# First-order Hartree shift in a symmetric double-gate film

## Statement

An undoped semiconductor film of thickness $t$ and permittivity $\varepsilon$ lies between two identical gates held at the same voltage. It contains $N$ electrons per unit area, counted over the whole film, all in the lowest subband. Let $q>0$ be the elementary charge and $m_z$ the effective mass for motion normal to the film. Under premises P1–P5 below, three results hold.

**Level.** To first order in $N$, the bottom of the lowest subband, measured from the conduction-band edge at either surface of the film, is

$$
E_1\simeq E_0+\Delta,\qquad
E_0=\frac{\pi^2\hbar^2}{2m_zt^2},\qquad
\Delta=\frac{q^2Nt}{\varepsilon}\left(\frac1{12}+\frac{5}{8\pi^2}\right).
\tag{1}
$$

Here $E_0$ is the confinement energy of the empty film and $\Delta$ is the first-order Hartree shift. The number in parentheses is denoted by $c$ and equals 0.1467.

**Error.** The empty film has the levels $E_n^{(0)}=n^2E_0$. Let $G=E_3^{(0)}-E_1^{(0)}=8E_0$. For $\Delta<G/2$ the self-consistent level obeys

$$
E_0+\Delta-\frac{\kappa\,\Delta^2}{G-2\Delta}\;\le\;E_1\;\le\;E_0+\Delta ,
\tag{2}
$$

where the constant $\kappa$, derived in Step 7, equals 0.189. The error of Eq. (1) is therefore a small fraction of the shift when $\Delta\ll E_3^{(0)}-E_1^{(0)}$.

**Occupation.** At zero temperature, a sufficient condition for all electrons to lie in the lowest subband is

$$
\frac{N}{\nu}+\Delta<\min\left(3E_0,\;E_0'-E_0\right).
\tag{3}
$$

Here $\nu$ is the density of states of that subband per unit area and energy, and $E_0'$ is the lowest empty-film level of any valleys with a smaller normal mass. If there are no such valleys, $E_0'$ is taken as infinite.

## Premises and conventions

SI units are used. The film occupies $0\le z\le t$ and is uniform and unbounded in its plane.

**P1. Bands.** Electrons obey the effective-mass equation in uncoupled parabolic valleys that share one band edge. The $g_v$ equivalent valleys with the largest normal mass $m_z$ supply the lowest subband. Each state has two spin orientations.

**P2. Walls.** The gate insulators are infinite barriers, so the envelope functions vanish at $z=0$ and $z=t$.

**P3. Interaction.** The film has a uniform permittivity and contains no dopants, fixed charges or holes. Each electron moves in the electrostatic potential $\phi(z)$ of the gates and of the mean electron density. This defines the Hartree model, which contains no exchange, correlation or image-potential terms.

**P4. Symmetry.** The gates, insulators and electron density are symmetric under $z\to t-z$, so that $\phi(0)=\phi(t)$. This common value is set to zero, and energies are measured from the conduction-band edge just inside either surface. The band edge at depth $z$ is then $U(z)=-q\phi(z)$.

**P5. Occupation.** The temperature is zero, the gate voltage is such that the sheet density is $N$, and all electrons are in the lowest subband. Step 9 shows that Eq. (3) makes this occupation consistent with the computed levels.

## Proof

### Step 1. The coupled equations

A valley with the positive-definite inverse-mass tensor $w_{ab}$ has the kinetic energy $\tfrac12\hbar^2\sum_{a,b}w_{ab}k_ak_b$, and its normal mass is defined by $m_z=1/w_{zz}$. Completing the square in $k_z$ splits the kinetic energy into $\hbar^2(k_z+k_s)^2/2m_z$ and a positive quadratic form in $k_x$ and $k_y$, where $k_s=m_z(w_{zx}k_x+w_{zy}k_y)$.

In the film, $k_x$ and $k_y$ are conserved and $k_z$ becomes $-i\,d/dz$. A factor $e^{-ik_sz}$ in the envelope removes $k_s$ without changing the probability density or the wall conditions. All states of subband $n$ therefore share one real normalized profile $\psi_n(z)$. Their energies are the subband bottom $E_n$ plus the in-plane kinetic energy.

Let $m_d$ be the geometric mean of the two principal masses of the in-plane form. The states with in-plane energy below $E$ fill an ellipse of area $2\pi m_dE/\hbar^2$ in the wave-vector plane. Multiplying by $2g_v/(2\pi)^2$, for spin, valleys and the density of allowed wave vectors, and differentiating with respect to $E$ gives

$$
\nu=\frac{g_vm_d}{\pi\hbar^2}.
\tag{4}
$$

By P5 the charge density is $-qN\psi_1^2$, so Poisson's equation reads $\varepsilon\phi''=qN\psi_1^2$. With $U=-q\phi$, the problem is

$$
-\frac{\hbar^2}{2m_z}\frac{d^2\psi_1}{dz^2}+U\psi_1=E_1\psi_1,\qquad
\frac{d^2U}{dz^2}=-\frac{q^2N}{\varepsilon}\,\psi_1^2 .
\tag{5}
$$

Both $\psi_1$ and $U$ vanish at the two surfaces, by P2 and P4, and $\psi_1$ is the ground state in the potential $U$. The thickness and permittivity of the insulators appear in neither the equations nor the boundary conditions. At given $N$ they consequently do not affect the level measured from the surface band edge.

### Step 2. Scaled form

Put $x=z/t$, $\psi_1=\chi(x)/\sqrt t$ and $\rho=\chi^2$, so that $\int_0^1\rho\,dx=1$. From here on, primes on functions denote derivatives with respect to $x$, and integrals run from 0 to 1. Define

$$
W=\frac{q^2Nt}{\varepsilon},\qquad \lambda=\frac{W}{E_0},\qquad \xi=\frac{E_1}{E_0}.
$$

For a function $f$, let $u[f]$ be the solution of $-u''=f$ with $u(0)=u(1)=0$. This solution is unique and depends linearly on $f$. The second of Eqs. (5) gives $U=W\,u[\rho]$, and the first becomes

$$
\left(\hat T+\lambda\,u[\rho]\right)\chi=\xi\chi,\qquad
\hat T=-\frac1{\pi^2}\frac{d^2}{dx^2}.
\tag{6}
$$

The single parameter $\lambda$ is proportional to $N$, so an expansion in $N$ is an expansion in $\lambda$.

If $f\ge0$, then $u[f]$ is concave and vanishes at both ends, so $u[f]\ge0$. In particular $U\ge0$: the band edge inside the film lies above its surface value.

For two densities $f$ and $g$, define

$$
D(f,g)=\int f\,u[g]\,dx=\int u[f]'\,u[g]'\,dx .
\tag{7}
$$

The second form follows on writing $f=-u[f]''$ and integrating by parts; the boundary term vanishes because $u[g]$ does. It shows that $D$ is symmetric and that $D(f,f)>0$ for nonzero $f$. Thus $D$ is an inner product and satisfies the Cauchy–Schwarz inequality.

### Step 3. The potential of the sine subband

At $\lambda=0$, Eq. (6) with the wall conditions has the orthonormal, complete set of solutions

$$
s_n(x)=\sqrt2\,\sin n\pi x,\qquad \hat Ts_n=n^2s_n,\qquad n=1,2,3,\dots
$$

These give the empty-film levels $n^2E_0$. The functions with odd $n$ are symmetric about the midplane, and those with even $n$ are antisymmetric. The ground-state density is

$$
\rho_1=s_1^2=1-\cos2\pi x .
$$

Write $u_1=u[\rho_1]$. By symmetry its slope vanishes at $x=\tfrac12$, so one integration of $u_1''=-\rho_1$ gives

$$
u_1'=\frac12-x+\frac{\sin2\pi x}{2\pi}.
\tag{8}
$$

The slopes at the surfaces are $\pm\tfrac12$. They correspond to a field of magnitude $W/2qt=qN/2\varepsilon$, which by Gauss's law means that each gate carries half of the compensating charge. A second integration, starting from $u_1(0)=0$, gives

$$
u_1=\frac{x(1-x)}2+\frac{1-\cos2\pi x}{4\pi^2},
\tag{9}
$$

which also satisfies $u_1(1)=0$. The first term is the potential energy due to a uniform sheet of the same total charge. The second arises from the concentration of the charge toward the midplane.

### Step 4. First-order perturbation theory

Expand the solution of Eq. (6) as

$$
\chi=s_1+\lambda\chi^{(1)}+\lambda^2\chi^{(2)}+\dots,\qquad
\xi=1+\lambda\xi^{(1)}+\lambda^2\xi^{(2)}+\dots
$$

Normalization at first order requires $\int s_1\chi^{(1)}dx=0$. The density is $\rho=\rho_1+2\lambda s_1\chi^{(1)}+\dots$, and the linearity of $u$ gives

$$
\lambda\,u[\rho]=\lambda u_1+\lambda^2\,u\!\left[2s_1\chi^{(1)}\right]+\dots
\tag{10}
$$

The response of the density to its own potential thus enters the Hamiltonian at second order. The terms of first order in Eq. (6) are

$$
(\hat T-1)\chi^{(1)}+u_1s_1=\xi^{(1)}s_1 .
$$

Multiply by $s_n$ and integrate. Since $\hat T$ is self-adjoint on functions that vanish at the walls, the first term gives $(n^2-1)\int s_n\chi^{(1)}dx$, which is zero for $n=1$. With the matrix elements $M_n=\int s_nu_1s_1\,dx$, the cases $n=1$ and $n>1$ yield

$$
\xi^{(1)}=M_1=D(\rho_1,\rho_1),\qquad
\chi^{(1)}=-\sum_{n>1}\frac{M_n}{n^2-1}\,s_n .
\tag{11}
$$

### Step 5. The matrix elements and the shift

For even $n$ the integrand of $M_n$ is antisymmetric about the midplane, so $M_n=0$. The lowest state that mixes with the ground state is therefore $n=3$.

For $n=2j+1$ with $j=0,1,2,\dots$, the product formula for sines gives

$$
s_{2j+1}s_1=\cos2\pi jx-\cos2\pi(j+1)x .
$$

Hence $M_{2j+1}=a_j-a_{j+1}$, where $a_j=\int u_1\cos2\pi jx\,dx$. For $j=0$, Eq. (9) gives directly

$$
a_0=\frac1{12}+\frac1{4\pi^2}.
$$

For $j\ge1$, two integrations by parts give the contribution of the parabola:

$$
\int\frac{x(1-x)}2\cos2\pi jx\,dx
=\left[\frac{\left(\tfrac12-x\right)\cos2\pi jx}{4\pi^2j^2}\right]_0^1
=-\frac1{4\pi^2j^2}.
$$

By the orthogonality of the cosines, the second term of Eq. (9) contributes $-1/8\pi^2$ for $j=1$ and zero for $j\ge2$. With the Kronecker symbol $\delta_{j1}$,

$$
a_j=-\frac1{4\pi^2j^2}-\frac{\delta_{j1}}{8\pi^2},\qquad j\ge1 .
$$

The diagonal element is then

$$
M_1=a_0-a_1=\frac1{12}+\frac1{4\pi^2}+\frac3{8\pi^2}
=\frac1{12}+\frac5{8\pi^2}=c .
\tag{12}
$$

To first order, $E_1=E_0(1+\lambda c)=E_0+cW$, which is Eq. (1) with $\Delta=cW$. The remaining nonzero elements are

$$
M_3=-\frac5{16\pi^2},\qquad
M_{2j+1}=-\frac1{4\pi^2}\left[\frac1{j^2}-\frac1{(j+1)^2}\right]\quad(j\ge2).
\tag{13}
$$

### Step 6. Upper bound

This step and the next use no series expansion. Let $\chi$ be a self-consistent solution of Eq. (6) at some $\lambda>0$, and write $\langle\hat A\rangle_\chi=\int\chi\hat A\chi\,dx$ for an operator $\hat A$. Since the lowest eigenvalue of $\hat T$ is 1,

$$
\xi=\langle\hat T\rangle_\chi+\lambda D(\rho,\rho)\ge1+\lambda D(\rho,\rho).
\tag{14}
$$

The function $\chi$ is the ground state of the linear operator $\hat T+\lambda u[\rho]$. The Rayleigh–Ritz principle, with $s_1$ as trial function, therefore gives

$$
\xi\le1+\lambda D(\rho_1,\rho).
\tag{15}
$$

Together, Eqs. (14) and (15) imply $0<D(\rho,\rho)\le D(\rho_1,\rho)$. The Cauchy–Schwarz inequality and $D(\rho_1,\rho_1)=c$ then give

$$
D(\rho_1,\rho)^2\le c\,D(\rho,\rho)\le c\,D(\rho_1,\rho).
$$

Dividing by the positive number $D(\rho_1,\rho)$ leaves $D(\rho_1,\rho)\le c$, and Eq. (15) becomes $\xi\le1+\lambda c$. This is the upper bound in Eq. (2), and it holds for every $\lambda>0$.

### Step 7. Lower bound

Expanding $D(\rho-\rho_1,\rho-\rho_1)\ge0$ gives $D(\rho,\rho)\ge2\langle u_1\rangle_\chi-c$. Insert this in the equality of Eq. (14) and define $\hat H=\hat T+2\lambda u_1$:

$$
\xi\ge\langle\hat H\rangle_\chi-\lambda c\ge h_0-\lambda c .
\tag{16}
$$

Here $h_0$ is the lowest eigenvalue of $\hat H$ among functions symmetric about the midplane. The function $\chi$ belongs to this class, because it is a nodeless ground state with a symmetric density.

Within this class $\hat T$ has the eigenvalues $1,9,25,\dots$ Since $u_1\ge0$, the min–max principle places the second eigenvalue of $\hat H$ at or above 9. In the state $s_1$, the mean and variance of $\hat H$ are

$$
\mu=1+2\lambda c,\qquad \sigma^2=4\lambda^2v,\qquad
v=\int\rho_1u_1^2\,dx-c^2 .
$$

Suppose $\mu<9$, which is the condition $\Delta<G/2$. Then $h_0\le\mu<9$, no eigenvalue lies strictly between $h_0$ and 9, and the operator $(\hat H-h_0)(\hat H-9)$ is non-negative on the symmetric functions. Its mean in the state $s_1$ is $\sigma^2+(\mu-h_0)(\mu-9)$. Requiring this to be non-negative gives Temple's inequality,

$$
h_0\ge\mu-\frac{\sigma^2}{9-\mu}.
$$

Substitution in Eq. (16) yields

$$
\xi\ge1+\lambda c-\frac{4\lambda^2v}{8-2\lambda c}.
\tag{17}
$$

Parseval's theorem applied to $u_1s_1$ gives $v=\sum_{n>1}M_n^2$. To evaluate this sum, use $\sum j^{-2}=\pi^2/6$, $\sum j^{-4}=\pi^4/90$ and the telescoping series $\sum1/[j(j+1)]=1$, all taken over $j\ge1$. Expanding the squares gives, in turn,

$$
\sum_{j\ge1}\frac1{j^2(j+1)^2}=\sum_{j\ge1}\left[\frac1j-\frac1{j+1}\right]^2=\frac{\pi^2}3-3,
$$

$$
\sum_{j\ge1}\left[\frac1{j^2}-\frac1{(j+1)^2}\right]^2
=\frac{\pi^4}{45}-1-2\left(\frac{\pi^2}3-3\right)
=\frac{\pi^4}{45}-\frac{2\pi^2}3+5 .
$$

By Eq. (13), $M_3$ corresponds to a bracket of $5/4$ in place of the $3/4$ that the last series has at $j=1$. This replacement adds 1 to the sum, so

$$
v=\frac1{16\pi^4}\left(\frac{\pi^4}{45}-\frac{2\pi^2}3+6\right)
=\frac1{720}-\frac1{24\pi^2}+\frac3{8\pi^4}.
\tag{18}
$$

Multiply Eq. (17) by $E_0$ and use $\lambda E_0=\Delta/c$ and $8E_0=G$. The result is the lower bound in Eq. (2), with $\kappa=4v/c^2$.

The error relative to the shift is thus controlled by one ratio $\eta$. For $\eta<\tfrac12$,

$$
0\le\frac{E_0+\Delta-E_1}{\Delta}\le\frac{\kappa\eta}{1-2\eta},\qquad
\eta=\frac\Delta G=\frac{c\,q^2m_zNt^3}{4\pi^2\hbar^2\varepsilon}.
\tag{19}
$$

### Step 8. The leading correction

With Eq. (10), the terms of second order in Eq. (6) are

$$
(\hat T-1)\chi^{(2)}+u_1\chi^{(1)}+u\!\left[2s_1\chi^{(1)}\right]s_1
=\xi^{(1)}\chi^{(1)}+\xi^{(2)}s_1 .
$$

Projection on $s_1$ removes the first term on each side and leaves

$$
\xi^{(2)}=\int s_1u_1\chi^{(1)}dx+D\!\left(\rho_1,\,2s_1\chi^{(1)}\right).
$$

The first term is the second-order shift in the fixed potential $u_1$, and the second is due to the change of the potential. By the symmetry of $D$, the second term equals $2\int s_1u_1\chi^{(1)}dx$, twice the first. Equations (11) and (13) then give $\xi^{(2)}=-3S$, where

$$
S=\sum_{n>1}\frac{M_n^2}{n^2-1}
=\frac1{16\pi^4}\left[\frac{25}{128}+\sum_{j\ge2}\frac{(2j+1)^2}{4j^5(j+1)^5}\right].
$$

In energy units the second-order term is

$$
\delta E_1=-\frac{3SW^2}{E_0}=-\kappa_2\frac{\Delta^2}{G},\qquad \kappa_2=\frac{24S}{c^2}.
\tag{20}
$$

Summing the series gives 0.140 for $\kappa_2$, which is smaller than $\kappa$, as Eq. (2) requires. The leading error of Eq. (1) therefore has the same order, $\Delta^2/G$, as its bound.

### Step 9. Occupation of a single subband

At zero temperature, $N$ electrons per unit area fill the lowest subband up to the Fermi level $E_F=E_1+N/\nu$. By Step 6,

$$
E_F\le E_0+\Delta+\frac N\nu .
$$

Since $U\ge0$, the min–max principle places every subband bottom at or above its empty-film value. The second subband of the same valleys thus begins at or above $4E_0$, and the subbands of the other valleys begin at or above $E_0'$. All of these are empty if $E_0+\Delta+N/\nu$ is below both $4E_0$ and $E_0'$. Subtracting $E_0$ gives Eq. (3) and completes the proof.

## Consequences

**Field energy.** The second form of Eq. (7), with Eq. (8), evaluates $c$ from the field:

$$
c=\int(u_1')^2dx=\frac1{12}+\frac1{2\pi^2}+\frac1{8\pi^2}.
$$

The three terms come from the square of $\tfrac12-x$, the cross term and the square of the sine, and their sum agrees with Eq. (12). The field has magnitude $W|u_1'|/qt$, so to leading order the electrostatic energy per unit area stored in the film is

$$
\frac\varepsilon2\left(\frac W{qt}\right)^2t\,c=\frac{N\Delta}2 .
$$

This energy is proportional to $N^2$. Its derivative with respect to $N$ is the level shift $\Delta$, while the energy per electron is $\Delta/2$.

**Choice of reference.** To first order in $N$, Eq. (9) puts the band edge at the midplane at

$$
U(t/2)=W\left(\frac18+\frac1{2\pi^2}\right).
\tag{21}
$$

Measured from that point, the level is

$$
E_1-U(t/2)\simeq E_0-W\left(\frac1{24}-\frac1{8\pi^2}\right).
$$

The last bracket is positive because $\pi^2>3$. Adding electrons therefore raises the level relative to the surface band edge and lowers it relative to the midplane band edge.

## Numerical illustration

Consider a model of a germanium (111) film of thickness 3 nm that holds 2.0 × 10¹² electrons per cm² at zero temperature. The relative permittivity is 16.2, the compiled static value for bulk germanium at room temperature (Ioffe Institute), which the model adopts unchanged.

The band structure is assumed to consist of four ellipsoidal valleys with their long axes along the four $\langle111\rangle$ directions. Each has an assumed longitudinal mass $m_l$ of 1.6 $m_e$ and an assumed transverse mass $m_t$ of 0.08 $m_e$, where $m_e$ is the free-electron mass. The results that depend on these masses are those of the model.

One valley has its long axis normal to the film, so $g_v=1$, $m_z=m_l$ and $m_d=m_t$. The axes of the other three make an angle with the normal whose cosine has magnitude $1/3$. Their normal mass $m_z'$ follows from the $zz$ component of the inverse-mass tensor,

$$
\frac1{m_z'}=\frac1{9m_l}+\frac8{9m_t},
$$

and equals 0.0894 $m_e$. Their lowest empty-film level is $E_0'=E_0m_z/m_z'$.

| Quantity | Formula | Value (meV) |
|---|---|---|
| Confinement energy | $E_0$ | 26.11 |
| Electrostatic scale | $W=q^2Nt/\varepsilon$ | 67.02 |
| First-order Hartree shift | $\Delta=cW$ | 9.83 |
| Midplane band edge | Eq. (21) | 11.77 |
| Gap to the third level | $G=8E_0$ | 208.9 |
| Lowest level of the tilted valleys | $E_0'$ | 467.1 |
| Filling of the lowest subband | $N/\nu$, with Eq. (4) | 59.8 |

The left side of Eq. (3) is 69.7 meV. The right side is the smaller of $3E_0$, which is 78.3 meV, and $E_0'-E_0$, which is 441.0 meV. The condition is met, so the electrons of the model film occupy a single subband.

The ratio $\eta$ is 0.0470, below $\tfrac12$, so Eqs. (2) and (19) apply. They limit the error of the first-order level to 0.097 meV, or 0.98 % of the shift. The second-order term of Eq. (20) lowers the level by 0.065 meV, within this limit.

The error stays a small fraction of the shift at every density that Eq. (3) admits, as the figure shows for the model film with $t$ fixed at 3 nm. The upper limit of Eq. (19) and the second-order term $|\delta E_1|/\Delta=\kappa_2\eta$ both grow about in proportion to $N$, and the second-order term remains below the limit. The vertical line marks 2.25 × 10¹² electrons per cm², beyond which Eq. (3) no longer guarantees that a single subband is occupied.

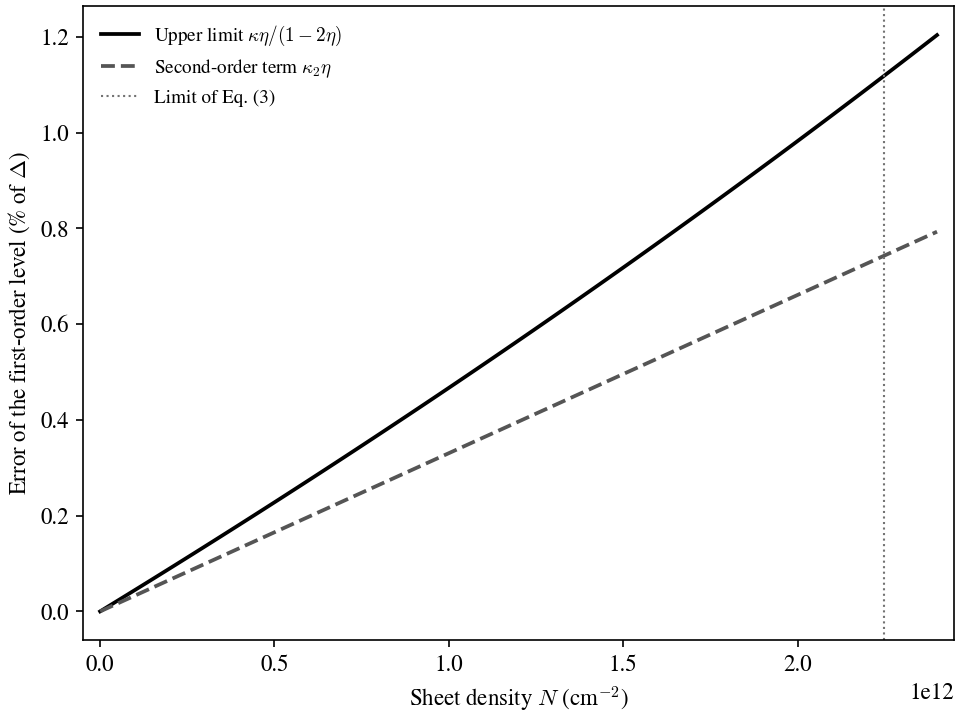

Equation (1) places the lowest subband **35.94 meV above the surface band edge**, with a Hartree shift equal to 38 % of the confinement energy. The self-consistent level of the model lies between 35.85 meV and 35.94 meV.